# The 14 Bravais lattices from stacked plane nets

## 1. Premises and conventions

I work in three-dimensional Euclidean space. A lattice $L$ is the set of integer combinations of three linearly independent vectors, which form a primitive basis. Two primitive bases of one lattice differ by an integer matrix of determinant $\pm1$. The metric $g$ of a basis is the matrix of its scalar products. The columns of a matrix hold the coordinates of the new or mapped basis vectors, so a change of basis $P$ turns $g$ into $P^{T}gP$.

The **holohedry** $H$ is the group of orthogonal maps that carry $L$ onto itself. In a primitive basis it consists of the integer matrices $W$ with $W^{T}gW=g$. It is finite, because each basis vector must go to one of the finitely many lattice vectors of the same length. It contains the inversion $-1$, so $H=G\times\{1,-1\}$, where $G$ is its subgroup of rotations.

I classify lattices at three levels.

- Two lattices have the same **Bravais type** if an invertible linear map $M$ gives $ML=L'$ and $MHM^{-1}=H'$.
- They belong to the same **lattice system** if their holohedries coincide after a rotation.
- The symmetric matrices left invariant by $H$, written in a primitive basis, form a linear space $V$. Two lattices belong to the same **crystal family** if a change of basis with rational coefficients carries one such space onto the other.

A conventional cell $\mathbf a,\mathbf b,\mathbf c$ is made of lattice vectors adapted to the symmetry. Its centring letter lists the further lattice points, with coordinates taken modulo 1: none for P, $(0,\tfrac12,\tfrac12)$ for A, $(\tfrac12,0,\tfrac12)$ for B, $(\tfrac12,\tfrac12,0)$ for C, all three of these for F, $(\tfrac12,\tfrac12,\tfrac12)$ for I, and $\pm(\tfrac23,\tfrac13,\tfrac13)$ for R.

I use two standard theorems. First, a discrete subgroup of a Euclidean space consists of the integer combinations of linearly independent vectors. Second, a finite group of rotations in three dimensions is cyclic ($\mathcal C_n$), dihedral ($\mathcal D_n$), or the rotation group of the tetrahedron ($\mathcal T$), the cube ($\mathcal O$) or the icosahedron.

## 2. The possible rotation groups

A rotation by $\theta$ has trace $1+2\cos\theta$. The trace does not depend on the basis, and in a primitive basis it is an integer. Hence $2\cos\theta\in\{-2,-1,0,1,2\}$, and the order of the rotation is $n=1,2,3,4$ or $6$. The icosahedral group has fivefold axes and drops out. I am left with eleven candidates for $G$:

$$\mathcal C_1,\ \mathcal C_2,\ \mathcal C_3,\ \mathcal C_4,\ \mathcal C_6,\ \mathcal D_2,\ \mathcal D_3,\ \mathcal D_4,\ \mathcal D_6,\ \mathcal T,\ \mathcal O. \tag{1}$$

## 3. A lattice with an axis is a stack of nets

Let $R\in G$ be the rotation by $2\pi/n$, with $n\ge2$, about the unit vector $\mathbf e$. For every $\mathbf v\in L$ the two vectors

$$(1-R)\mathbf v,\qquad \sum_{k=0}^{n-1}R^{k}\mathbf v=n(\mathbf v\cdot\mathbf e)\,\mathbf e \tag{2}$$

lie in $L$. The image of $1-R$ is the plane normal to $\mathbf e$, so the vectors of the first kind span that plane. The lattice points in it therefore form a plane lattice $\Lambda$, which I call the net.

The vectors of the second kind show that the axis carries nonzero lattice vectors. If the shortest has length $\ell$, every height $\mathbf v\cdot\mathbf e$ is a multiple of $\ell/n$. The heights form an additive group, so they are the multiples of a smallest positive height $d$.

I choose a lattice vector $\mathbf s$ of height $d$. Subtracting a suitable multiple of $\mathbf s$ brings any lattice vector into the net, so

$$L=\Lambda+\mathbb Z\,\mathbf s,\qquad \mathbf s=\mathbf t+d\,\mathbf e,\qquad \mathbf t\cdot\mathbf e=0. \tag{3}$$

The offset $\mathbf t$ between successive layers is defined modulo $\Lambda$. Since $R\mathbf s=\mathbf s-(1-R)\mathbf t$, the stack (3) is invariant under $R$ if and only if

$$R\Lambda=\Lambda,\qquad (1-R)\mathbf t\in\Lambda. \tag{4}$$

Within the plane $1-R$ is invertible, and the allowed offsets form the lattice $(1-R)^{-1}\Lambda$, which contains $\Lambda$. The number of distinct offsets is the ratio of the two cell areas:

$$N_n=\det(1-R)\big|_{\text{plane}}=2-2\cos\frac{2\pi}{n}. \tag{5}$$

This gives $4,3,2,1$ offsets for $n=2,3,4,6$.

## 4. The nets and their offsets

For $n=2$ the rotation acts as $-1$ in the plane and preserves every net. I take any primitive basis $\mathbf p,\mathbf q$ of it.

For $n=3,4,6$ I take a shortest nonzero vector $\mathbf p$ of $\Lambda$. I let $\mathbf q$ be its image under a turn by $\pi/2$ for $n=4$, and by $2\pi/3$ for $n=3$ or $6$. The pair generates a square or a hexagonal net. Every point of the plane lies within $|\mathbf p|/\sqrt2$ of a point of the square net, and within $|\mathbf p|/\sqrt3$ of a point of the hexagonal net. A further point of $\Lambda$ would thus produce a nonzero difference vector shorter than $\mathbf p$. There is no such vector, so $\mathbf p,\mathbf q$ is a primitive basis of $\Lambda$.

With $\mathbf t=x\mathbf p+y\mathbf q$, condition (4) requires both coordinates of $(1-R)\mathbf t$ to be integers.

| $n$ | Net | $R\mathbf p,\ R\mathbf q$ | Must be integers | Offsets $(x,y)$ modulo 1 |
|---|---|---|---|---|
| 2 | any | $-\mathbf p,\ -\mathbf q$ | $2x,\ 2y$ | $(0,0)$, $(\tfrac12,0)$, $(0,\tfrac12)$, $(\tfrac12,\tfrac12)$ |
| 3 | hexagonal | $\mathbf q,\ -\mathbf p-\mathbf q$ | $x+y,\ 2y-x$ | $(0,0)$, $\pm(\tfrac23,\tfrac13)$ |
| 4 | square | $\mathbf q,\ -\mathbf p$ | $x+y,\ y-x$ | $(0,0)$, $(\tfrac12,\tfrac12)$ |
| 6 | hexagonal | $\mathbf p+\mathbf q,\ -\mathbf p$ | $y,\ y-x$ | $(0,0)$ |

Each row holds the number of offsets required by (5), so the table is complete.

## 5. Working through the candidates

### Triclinic: $\mathcal C_1$

Here $H=\{1,-1\}$, which has the same matrices in every basis. A primitive basis serves as the cell, and the symbol is **aP**.

### Monoclinic: $\mathcal C_2$

I put $\mathbf b$ along the twofold axis and take $\mathbf a=\mathbf p$, $\mathbf c=\mathbf q$ in the net. Zero offset gives $\mathbf b=d\,\mathbf e$ and the lattice **mP**.

For a nonzero offset the shortest axial vector is $\mathbf b=2\mathbf s-2\mathbf t=2d\,\mathbf e$, so $\mathbf s=\mathbf t+\mathbf b/2$. The offsets $\mathbf a/2$, $\mathbf c/2$ and $(\mathbf a+\mathbf c)/2$ give C, A and I cells. B and F cells arise when $\mathbf a,\mathbf c$ span a centred cell of the net. The symmetry singles out no direction in the net, so I may change $\mathbf a$ and $\mathbf c$ while keeping $\mathbf b$:

| Old cell | $\mathbf a'$ | $\mathbf c'$ | Old centring vectors | New cell |
|---|---|---|---|---|
| mA | $\mathbf c$ | $-\mathbf a$ | $(\mathbf b+\mathbf c)/2=(\mathbf a'+\mathbf b)/2$ | mC |
| mI | $\mathbf a+\mathbf c$ | $\mathbf c$ | $(\mathbf a+\mathbf b+\mathbf c)/2=(\mathbf a'+\mathbf b)/2$ | mC |
| mB | $\mathbf a$ | $(\mathbf a+\mathbf c)/2$ | $(\mathbf a+\mathbf c)/2=\mathbf c'$ | mP |
| mF | $\mathbf a$ | $(\mathbf a+\mathbf c)/2$ | $\mathbf c'$, $(\mathbf a'+\mathbf b)/2$, and their sum minus $\mathbf a'$ | mC |

Thus mB = mP and mA = mI = mF = mC, and the nonzero offsets add the single symbol **mC**.

### Orthorhombic: $\mathcal D_2$

There are three perpendicular twofold axes. I take $\mathbf a,\mathbf b,\mathbf c$ as the shortest lattice vectors along them. For a lattice vector $\mathbf v=x\mathbf a+y\mathbf b+z\mathbf c$, the sum in (2), applied to each axis, puts $2x\mathbf a$, $2y\mathbf b$ and $2z\mathbf c$ in $L$. Each coordinate is therefore $0$ or $\tfrac12$ modulo 1.

A point with a single coordinate $\tfrac12$ would halve a shortest axial vector and is excluded. This leaves the three face centres and the body centre. The chosen points, with the origin, must be closed under addition modulo 1. Two different face centres add up to the third. A face centre and the body centre add up to an excluded point. The possibilities are therefore P, A, B, C, I and F.

Seen as stacks along $\mathbf c$, the cells P, A, B and I are rectangular nets with offsets $0$, $\mathbf b/2$, $\mathbf a/2$ and $(\mathbf a+\mathbf b)/2$. The cells C and F are centred rectangular nets with offsets $0$ and $\mathbf a/2$. Relabelling the axes turns A and B into C, and I keep **oP, oC, oI, oF**.

### Tetragonal: $\mathcal C_4$ or $\mathcal D_4$

The net is square, with $\mathbf a=\mathbf p$ and $\mathbf b=\mathbf q$. Zero offset gives **tP**, with $\mathbf c=d\,\mathbf e$. The other offset gives **tI**, with $\mathbf c=2d\,\mathbf e$ and $\mathbf s=(\mathbf a+\mathbf b+\mathbf c)/2$.

Let $U$ be the half-turn about $\mathbf p$. It sends $\mathbf q$ to $-\mathbf q$ and preserves the net. It sends $\mathbf s$ to $-\mathbf s$ in tP and to $\mathbf p-\mathbf s$ in tI. Both stacks admit $U$, so $G=\mathcal D_4$, and $\mathcal C_4$ is not the full rotation group of any lattice.

A tetragonal cell with C or F centring has a centred square as its base. I pass to the primitive square by

$$\mathbf a'=\frac{\mathbf a-\mathbf b}{2},\qquad \mathbf b'=\frac{\mathbf a+\mathbf b}{2},\qquad \mathbf c'=\mathbf c. \tag{6}$$

The new base vectors are perpendicular and of length $a/\sqrt2$, and the determinant of the change is $\tfrac12$. The C centre becomes the cell edge $\mathbf b'$, so tC = tP. The other two face centres become

$$\frac{\mathbf a+\mathbf c}{2}=\frac{\mathbf a'+\mathbf b'+\mathbf c'}{2},\qquad \frac{\mathbf b+\mathbf c}{2}=\frac{\mathbf a'+\mathbf b'+\mathbf c'}{2}-\mathbf a'.$$

Both are the new body centre modulo a cell edge, so tF = tI.

### Hexagonal and rhombohedral: $\mathcal C_3,\mathcal D_3,\mathcal C_6$ or $\mathcal D_6$

The net is hexagonal, with $\mathbf a=\mathbf p$ and $\mathbf b=\mathbf q$. The half-turn $U$ about $\mathbf p$ now sends $\mathbf q$ to $-\mathbf p-\mathbf q$ and again preserves the net. With zero offset the stack admits both $U$ and the sixfold rotation. This is **hP**, with $G=\mathcal D_6$.

The two nonzero offsets are $\pm\mathbf t$ with $\mathbf t=(2\mathbf p+\mathbf q)/3$. A half-turn about $\mathbf e$ preserves the net and exchanges them, so the two stacks are one lattice in two orientations. The shortest axial vector is $\mathbf c=3d\,\mathbf e$, and $\mathbf s=(2\mathbf a+\mathbf b+\mathbf c)/3$ is the R centring. The table of offsets forbids a sixfold rotation, while

$$U\mathbf s=\frac{\mathbf p-\mathbf q}{3}-d\,\mathbf e=\mathbf p-\mathbf s$$

lies in $L$. Hence $G=\mathcal D_3$, and the symbol is **hR**. The vectors $\mathbf s$, $R\mathbf s=\mathbf s-\mathbf p$ and $R^2\mathbf s=\mathbf s-\mathbf p-\mathbf q$ generate $L$ and have equal lengths and equal mutual angles, so they span a primitive rhombohedron. Neither $\mathcal C_3$ nor $\mathcal C_6$ remains as a full rotation group.

### Cubic: $\mathcal T$ or $\mathcal O$

Both groups contain a subgroup $\mathcal D_2$ whose three axes are permuted cyclically by a threefold rotation. The orthorhombic argument applies, with two further conditions: $a=b=c$, and the centring must survive the cyclic permutation. This removes A, B and C and leaves **cP, cI, cF**. Each of these is invariant under all permutations and sign changes of the coordinates. Hence $G=\mathcal O$, and $\mathcal T$ drops out.

## 6. The fourteen symbols are distinct

Two lattices with the same symbol and the stated group $G$ have the same Bravais type. The map between their conventional bases preserves the centring, and their holohedries have the same matrices in those bases.

Conversely, let $M$ establish that two lattices have the same type. Conjugation preserves the order of a group. The seven surviving holohedries have the different orders $2,4,8,12,16,24,48$, so both lattices have the same one. Conjugation also preserves determinant and trace, so it takes each rotation to a rotation of the same order. The map $M$ carries the axis, which is the kernel of $1-R$, to the new axis. It carries the normal plane, which is the image of $1-R$, to the new normal plane.

In the monoclinic and tetragonal cases, $M$ therefore preserves whether the net and the axial vectors together generate $L$. They do for zero offset and fail to for nonzero offset. This separates mP from mC and tP from tI.

In the orthorhombic and cubic cases, $M$ takes the shortest vectors along the twofold or the fourfold axes, respectively, to their counterparts, up to order and sign. It thus preserves the number of lattice points per cell, which is $1,2,2,4$ for P, C, I, F. It also preserves the number of half-integer coordinates of a centring vector, which separates C from I. No two symbols name the same type.

## 7. All fourteen occur

I still have to show that each construction can be carried out without acquiring a larger holohedry. I first find $V$ in the conventional basis from $W^{T}gW=g$.

A rotation about a cell axis makes the entries of $g$ that link this axis to the other two vanish. The fourfold rotation adds $g_{11}=g_{22}$ and $g_{12}=0$. The threefold rotation about $\mathbf c$ adds $g_{11}=g_{22}=-2g_{12}$. The cubic threefold rotation makes the three diagonal entries equal. Written as quadratic forms in the cell coordinates, the spaces are:

| Symbols | Forms spanning $V$ | Dimension |
|---|---|---|
| aP | $x^2,\ y^2,\ z^2,\ xy,\ yz,\ xz$ | 6 |
| mP, mC | $x^2,\ y^2,\ z^2,\ xz$ | 4 |
| oP, oC, oI, oF | $x^2,\ y^2,\ z^2$ | 3 |
| tP, tI | $x^2+y^2,\ z^2$ | 2 |
| hP, hR | $x^2-xy+y^2,\ z^2$ | 2 |
| cP, cI, cF | $x^2+y^2+z^2$ | 1 |

A matrix that fails to preserve all of $V$ preserves a proper subspace of it, which has measure zero. There are countably many integer matrices, and the positive definite metrics form a nonempty open subset of $V$. I can therefore choose a metric for which every lattice symmetry preserves every form in $V$.

Preserving $x^2$, $y^2$ and $z^2$ restricts a map to sign changes of the coordinates, and each mixed term ties two signs together. This leaves $2$, $4$ and $8$ maps in the first three rows.

In the next two rows a symmetry acts on the axis by a sign and on the net by one of its $8$ or $12$ symmetries. That count follows because $\mathbf p$ can go to any of $4$ or $6$ shortest vectors, after which $\mathbf q$ has two possible images. The bounds are $16$ for tP and tI and $24$ for hP. For hR the sixfold rotation is missing, so the holohedry is a proper subgroup of the group of order $24$ and has at most $12$ elements.

In the last row the order $48$ is the largest that (1) allows. Every bound equals the order of the holohedry found in Section 5, so all fourteen types exist.

## 8. Systems and families

The seven holohedries define seven lattice systems. A conventional basis is a rational transform of a primitive one, so the symbols in one row of the last table belong to one family. Rows of different dimension belong to different families.

It remains to compare the tetragonal and hexagonal rows. In each, the forms of rank 2 are the multiples of the planar form. A rational change of basis between the two spaces would therefore give a rational $2\times2$ matrix $P$ and a rational $\lambda\ne0$ with

$$P^{T}P=\lambda\begin{pmatrix}1&-\tfrac12\\-\tfrac12&1\end{pmatrix},\qquad (\det P)^2=\tfrac34\lambda^2.$$

This would make $\sqrt3$ rational, so the two families differ. For three-dimensional lattices, classified as in Section 1, I obtain **14 Bravais types in 7 lattice systems and 6 crystal families**:

| Family | Lattice system | Holohedry | Order | Types |
|---|---|---|---|---|
| triclinic | triclinic | $\bar1$ | 2 | aP |
| monoclinic | monoclinic | $2/m$ | 4 | mP, mC |
| orthorhombic | orthorhombic | $mmm$ | 8 | oP, oC, oI, oF |
| tetragonal | tetragonal | $4/mmm$ | 16 | tP, tI |
| hexagonal | rhombohedral | $\bar3m$ | 12 | hR |
| hexagonal | hexagonal | $6/mmm$ | 24 | hP |
| cubic | cubic | $m\bar3m$ | 48 | cP, cI, cF |

## 9. Illustration: a face-centred tetragonal metal recast as tI

As a model I place one indium atom on each point of a face-centred tetragonal lattice, with assumed edges $a_F=$ 4.6 Å and $c=$ 5.0 Å. The results below belong to this model and are not claimed for the real metal.

**Cell.** Equation (6) gives a body-centred cell with the same $c$ and with $a_I=a_F/\sqrt2=$ 3.253 Å. The F cell holds four atoms in $a_F^2c=$ 105.8 Å³, and the I cell holds two in $a_I^2c=$ 52.90 Å³. Both give 26.45 Å³ per atom.

**Type.** A lattice with a fourfold axis has $G=\mathcal D_4$ or $\mathcal O$. In the second case the stacking axis is a cube axis, and the nonzero offset leaves cI or cF. The first requires $c/a_I=1$. The second requires $c=a_F$, that is $c/a_I=\sqrt2$. The model has $c/a_I=$ 1.537, larger than both values, so its type is tI.

**Reflections.** I define the reciprocal lattice as the vectors $\mathbf K$ with $\mathbf K\cdot\mathbf v$ an integer for all $\mathbf v\in L$. The indices $h,k,l$ are the scalar products of $\mathbf K$ with the cell edges, so they transform like (6):

$$h_I=\frac{h_F-k_F}{2},\qquad k_I=\frac{h_F+k_F}{2},\qquad l_I=l_F=l.$$

The face centres require $h_F,k_F,l$ to be all even or all odd. This is equivalent to $h_I$ and $k_I$ being integers with $h_I+k_I+l=h_F+l$ even, which is the condition set by the body centre. In either cell the spacing $d_{hkl}=1/|\mathbf K|$ obeys

$$\frac1{d_{hkl}^2}=\frac{h^2+k^2}{a^2}+\frac{l^2}{c^2}.$$

Since $h_I^2+k_I^2=(h_F^2+k_F^2)/2$ and $a_I^2=a_F^2/2$, the two cells give the same spacings:

| F indices | Spacing from F cell (Å) | I indices | Spacing from I cell (Å) |
|---|---|---|---|
| $(1,1,1)$ | 2.727 | $(0,1,1)$ | 2.727 |
| $(0,0,2)$ | 2.500 | $(0,0,2)$ | 2.500 |
| $(2,0,0)$ | 2.300 | $(1,1,0)$ | 2.300 |
| $(2,0,2)$ | 1.693 | $(1,1,2)$ | 1.693 |

The second and third spacings, $c/2$ and $a_F/2$, would coincide in cF. In the model tI lattice the second exceeds the third by $c/a_F-1=$ 8.7 %.

The spacings $d_{hkl}$ of the first three reflections, labelled by their I indices, are plotted against $c/a_I$ with $a_I=$ 3.253 Å held fixed. The $(1,1,0)$ spacing meets that of $(0,1,1)$ at $c/a_I=1$, where the lattice is cI, and that of $(0,0,2)$ at $c/a_I=\sqrt2$, where it is cF. The model, at $c/a_I=$ 1.537, lies beyond both crossings, and its three spacings are distinct.

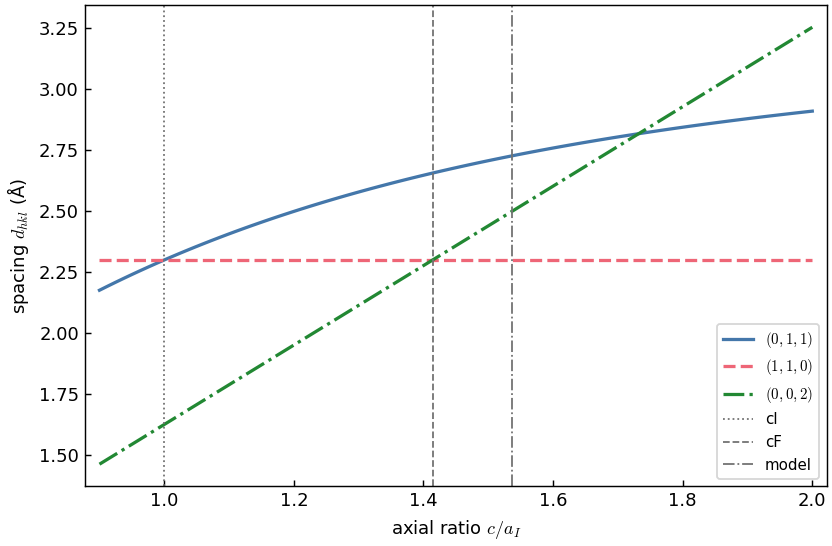

